\section*{Problem: nitrogen bubbles in laser direct writing}

A laser writer exposes a diazonaphthoquinone (DNQ)--novolac film of thickness $L=4\,\mu\mathrm{m}$. The beam is a square flat-top field of side $w=500\,\mu\mathrm{m}$, and one pass has to reduce the unreacted fraction of DNQ to $m_f=0.1$. Each photolysed DNQ group releases one $\mathrm{N_2}$ molecule at once. The resist is a model system with the following assumed parameters, and all numerical results belong to this model.

\begin{center}
\begin{tabular}{ll}
Initial density of DNQ groups & $n_0=4 \times 10^{20}\ \mathrm{cm^{-3}}$ \\
Dill rate parameter & $C=0.015\ \mathrm{cm^2\,mJ^{-1}}$ \\
Diffusion coefficient of $\mathrm{N_2}$ & $D=5 \times 10^{-8}\ \mathrm{cm^2\,s^{-1}}$ \\
Tolerated dissolved $\mathrm{N_2}$ concentration & $c_{\mathrm{crit}}=2 \times 10^{19}\ \mathrm{cm^{-3}}$
\end{tabular}
\end{center}

Use these premises.
\begin{itemize}
\item The intensity $I$ inside the film is independent of depth. The unreacted fraction $m$ obeys Dill's first-order law $\partial m/\partial t=-CIm$, with $m=1$ at $t=0$.
\item Nitrogen diffuses by Fick's law with constant $D$. Its concentration $c$ is counted from the content in equilibrium with the surrounding gas, so $c=0$ at $t=0$.
\item The film is laterally unbounded. Its top surface stays at $c=0$, and the substrate is impermeable.
\item Bubbles form if $c$ reaches $c_{\mathrm{crit}}$ somewhere, and not otherwise.
\end{itemize}

\begin{enumerate}
\item[(a)] For laterally uniform light and quasi-steady diffusion, derive the peak concentration and the intensity limit $I_{\mathrm{qs}}$. Evaluate the limit.
\item[(b)] Show that $I<I_{\mathrm{qs}}$ prevents bubbles without the quasi-steady approximation, and for a moving beam of finite size.
\item[(c)] Find the beam power, exposure time and scan speed at $I_{\mathrm{qs}}$.
\item[(d)] Solve the time-dependent problem for uniform light. Find the peak concentration at $I_{\mathrm{qs}}$ and the intensity $I_*$ at which bubbles first form.
\end{enumerate}

\section*{Solution}

\subsection*{(a) Quasi-steady limit}

Let $z$ be the height above the substrate, so that the top surface is at $z=L$. For constant $I$, Dill's law gives $m=e^{-CIt}$. The number of molecules released per unit volume and time is
\begin{equation}
g(t)=-n_0\frac{\partial m}{\partial t}=g_0\,e^{-CIt},\qquad g_0=CIn_0 .
\label{eq:source}
\end{equation}
Conservation of nitrogen and Fick's law give
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2}+g(t),\qquad
\left.\frac{\partial c}{\partial z}\right|_{z=0}=0,\qquad c(L,t)=0 .
\label{eq:diffusion}
\end{equation}
The quasi-steady approximation drops $\partial c/\partial t$. One integration from the substrate gives the upward flux, $-D\,\partial c/\partial z=gz$. A second integration, from the top surface, gives
\begin{equation}
c(z,t)=\frac{g(t)}{2D}\left(L^2-z^2\right).
\end{equation}
This is largest at the substrate and for the initial source strength $g_0$:
\begin{equation}
c_{\mathrm{qs}}=\frac{CIn_0L^2}{2D}.
\label{eq:peak}
\end{equation}
The requirement $c_{\mathrm{qs}}<c_{\mathrm{crit}}$ becomes
\begin{equation}
\boxed{\,I<I_{\mathrm{qs}}=\frac{2Dc_{\mathrm{crit}}}{Cn_0L^2}\,}
\label{eq:limit}
\end{equation}
With $L^2=1.6 \times 10^{-7}\ \mathrm{cm^2}$ and $1\ \mathrm{mJ\,s^{-1}}=1\ \mathrm{mW}$,
\begin{equation}
\begin{aligned}
I_{\mathrm{qs}}&=\frac{2\,(5 \times 10^{-8}\ \mathrm{cm^2\,s^{-1}})\,(2 \times 10^{19}\ \mathrm{cm^{-3}})}
{(0.015\ \mathrm{cm^2\,mJ^{-1}})\,(4 \times 10^{20}\ \mathrm{cm^{-3}})\,(1.6 \times 10^{-7}\ \mathrm{cm^2})}\\
&=2.08\ \mathrm{mW\,cm^{-2}} .
\end{aligned}
\end{equation}
At this intensity the photolysis rate constant is $CI_{\mathrm{qs}}=0.03125\ \mathrm{s^{-1}}$, and the initial source is $g_0=1.25 \times 10^{19}\ \mathrm{cm^{-3}\,s^{-1}}$.

\subsection*{(b) The limit is a sufficient condition}

Let the local intensity vary in any way with position and time between $0$ and $I$. Since $m\le1$, the local source satisfies $g\le g_0=CIn_0$. Define the difference
\begin{equation}
\Delta=\frac{g_0}{2D}\left(L^2-z^2\right)-c .
\end{equation}
The three-dimensional diffusion equation for $c$ then gives
\begin{equation}
\frac{\partial\Delta}{\partial t}-D\nabla^2\Delta=g_0-g\ge0 .
\end{equation}
The function $\Delta$ is bounded and starts non-negative. It vanishes at the top surface and has zero normal derivative at the substrate. Under these conditions the maximum principle for the diffusion equation gives $\Delta\ge0$ at all later times. Hence $c\le c_{\mathrm{qs}}$ throughout the film, and condition \eqref{eq:limit} prevents bubbles for any beam shape and scan path, with $I$ the highest local intensity.

\subsection*{(c) Writing conditions}

The beam power inside the film at the limit is
\begin{equation}
P=I_{\mathrm{qs}}w^2=(2.08\ \mathrm{mW\,cm^{-2}})(0.0025\ \mathrm{cm^2})=5.21\ \mu\mathrm{W}.
\end{equation}
The required dose $E$ follows from $m_f=e^{-CE}$:
\begin{equation}
E=\frac{\ln(1/m_f)}{C}=\frac{2.30}{0.015\ \mathrm{cm^2\,mJ^{-1}}}=154\ \mathrm{mJ\,cm^{-2}} .
\end{equation}
Each point must therefore be lit for the time
\begin{equation}
t_e=\frac{E}{I_{\mathrm{qs}}}=\frac{n_0L^2}{2Dc_{\mathrm{crit}}}\ln\frac{1}{m_f}=73.7\ \mathrm{s}.
\label{eq:time}
\end{equation}
A square field moving parallel to one of its sides at speed $v$ lights a point of its track for the time $w/v$, so
\begin{equation}
v=\frac{w}{t_e}=\frac{500\ \mu\mathrm{m}}{73.7\ \mathrm{s}}=6.79\ \mu\mathrm{m\,s^{-1}} .
\end{equation}
A slower scan at the same dose uses a lower intensity and satisfies \eqref{eq:limit}. The parameter $C$ cancels in \eqref{eq:time}, because it lowers the required dose and the intensity limit in the same proportion. Doubling $L$ divides both $I_{\mathrm{qs}}$ and $v$ by 4.

\subsection*{(d) Time-dependent solution}

Introduce the dimensionless quantities
\begin{equation}
u=\frac{c}{n_0},\qquad \zeta=\frac{z}{L},\qquad \tau=\frac{Dt}{L^2},\qquad \beta=\frac{CIL^2}{D}.
\end{equation}
Here $\beta$ is the ratio of the diffusion time $L^2/D=3.20\ \mathrm{s}$ to the photolysis time $1/(CI)$. Equations \eqref{eq:source} and \eqref{eq:diffusion} become
\begin{equation}
\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial\zeta^2}+\beta e^{-\beta\tau},
\end{equation}
and \eqref{eq:peak} reads $c_{\mathrm{qs}}/n_0=\beta/2$.

The slope $\partial u/\partial\zeta$ obeys the source-free diffusion equation. It is zero initially and at $\zeta=0$, and it is not positive at $\zeta=1$, because $u\ge0$ vanishes there. By the maximum principle it is nowhere positive, so the concentration is highest at the substrate.

The modes that satisfy the boundary conditions are $\cos q_j\zeta$, with $q_j=(2j+1)\pi/2$ and $j=0,1,2,\dots$ A uniform initial value 1 has the expansion coefficients $2(-1)^j/q_j$, and without a source it evolves into
\begin{equation}
G(\zeta,\tau)=\sum_{j=0}^{\infty}\frac{2(-1)^j}{q_j}\cos(q_j\zeta)\,e^{-q_j^2\tau}.
\end{equation}
Superposing the nitrogen released at all earlier times $\sigma$ (Duhamel's principle) gives, for $0<\beta<q_0^2$,
\begin{equation}
u(0,\tau)=\int_0^\tau\beta e^{-\beta\sigma}G(0,\tau-\sigma)\,d\sigma
=\sum_{j=0}^{\infty}(-1)^jB_j\left(e^{-\beta\tau}-e^{-q_j^2\tau}\right),
\label{eq:duhamel}
\end{equation}
where
\begin{equation}
B_j=\frac{2\beta}{q_j\,(q_j^2-\beta)} .
\end{equation}
The numbers $(-1)^jB_j$ are the mode coefficients of the solution of $f''+\beta f=-\beta$ with $f'(0)=f(1)=0$. That solution is $f=\cos(\sqrt\beta\,\zeta)/\cos\sqrt\beta-1$, so their sum is $f(0)$, and
\begin{equation}
u(0,\tau)=Ae^{-\beta\tau}-\sum_{j=0}^{\infty}(-1)^jB_je^{-q_j^2\tau},\qquad A=\frac{1}{\cos\sqrt\beta}-1 .
\end{equation}
The terms of this series alternate and decrease in magnitude. Keeping the term $j=0$ therefore leaves an error of at most $B_1e^{-q_1^2\tau}$. Setting the time derivative of the retained terms to zero gives the time and height of the peak:
\begin{equation}
\tau_p=\frac{1}{q_0^2-\beta}\ln\frac{q_0^2B_0}{\beta A},\qquad
u_p=A\left(1-\frac{\beta}{q_0^2}\right)e^{-\beta\tau_p}.
\label{eq:up}
\end{equation}

At $I=I_{\mathrm{qs}}$ we have $\beta=2c_{\mathrm{crit}}/n_0=0.100$. Then $A=0.05217$, $B_0=0.05378$, $\tau_p=1.37$ and $u_p=0.0437$; the error bound at $\tau_p$ is $1.3 \times 10^{-16}$. The peak occurs at $t_p=\tau_pL^2/D=4.37\ \mathrm{s}$, before the exposure ends, and its height is
\begin{equation}
c_p=n_0u_p=1.75 \times 10^{19}\ \mathrm{cm^{-3}}=0.873\,c_{\mathrm{crit}} .
\end{equation}
This lies below $c_{\mathrm{crit}}$, as part (b) requires.

To show that there is a single threshold, write \eqref{eq:duhamel} in terms of the scaled dose $Y=CIt=\beta\tau$:
\begin{equation}
u(0,Y/\beta)=\int_0^Y e^{-y}\,G\!\left(0,\frac{Y-y}{\beta}\right)dy .
\end{equation}
Since $G$ starts from 1 and never exceeds 1, the maximum principle makes it a decreasing function of time. At each dose the concentration thus rises with $\beta$, and so does its peak. Solving $u_p(\beta)=c_{\mathrm{crit}}/n_0=0.0500$ numerically with \eqref{eq:up} gives $\beta_*=0.1163$, with the peak again inside the exposure. The threshold for uniform light is
\begin{equation}
I_*=\frac{\beta_*}{C\,(L^2/D)}=\frac{0.1163}{(0.015\ \mathrm{cm^2\,mJ^{-1}})(3.20\ \mathrm{s})}=2.42\ \mathrm{mW\,cm^{-2}} .
\end{equation}

For $\beta\to0$ we have $A\simeq\beta/2$ and $\tau_p\simeq q_0^{-2}\ln[8/(\pi\beta)]$, so $\beta\tau_p\to0$ and $u_p\simeq\beta/2$. Hence $I_*/I_{\mathrm{qs}}\to1$ as $c_{\mathrm{crit}}/n_0\to0$. For the present film, the sufficient limit $I_{\mathrm{qs}}=2.08\ \mathrm{mW\,cm^{-2}}$ lies $14\,\%$ below the intensity at which uniform light first produces bubbles.

The intensity $I$ of uniform light is varied in the plot, which compares the peak concentration $c_p=n_0u_p$ with its quasi-steady bound $c_{\mathrm{qs}}$ for $L=4\,\mu\mathrm{m}$ and the assumed resist parameters. The curves merge at low intensity, and $c_p$ falls increasingly below the straight line $c_{\mathrm{qs}}$ as $I$ rises, because the source decays while the nitrogen is still building up. The bound reaches $c_{\mathrm{crit}}$ at $I_{\mathrm{qs}}=2.08\ \mathrm{mW\,cm^{-2}}$, the time-dependent peak only at $I_*=2.42\ \mathrm{mW\,cm^{-2}}$.

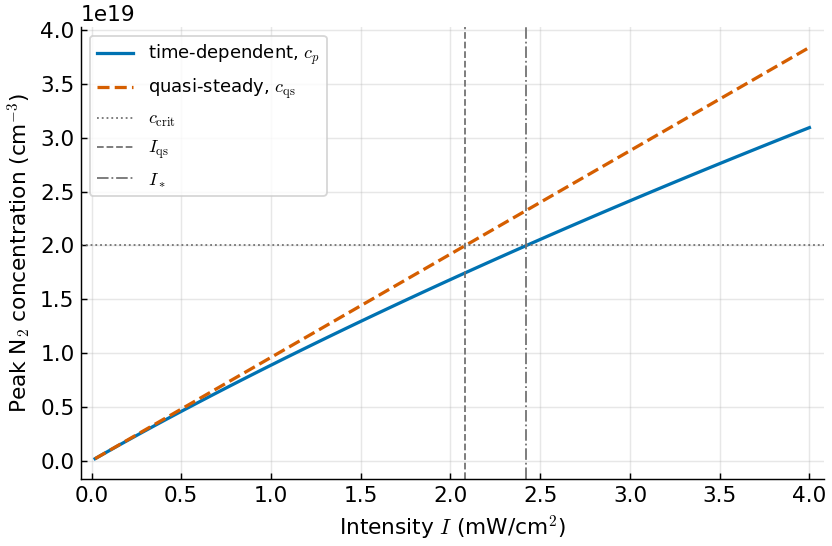

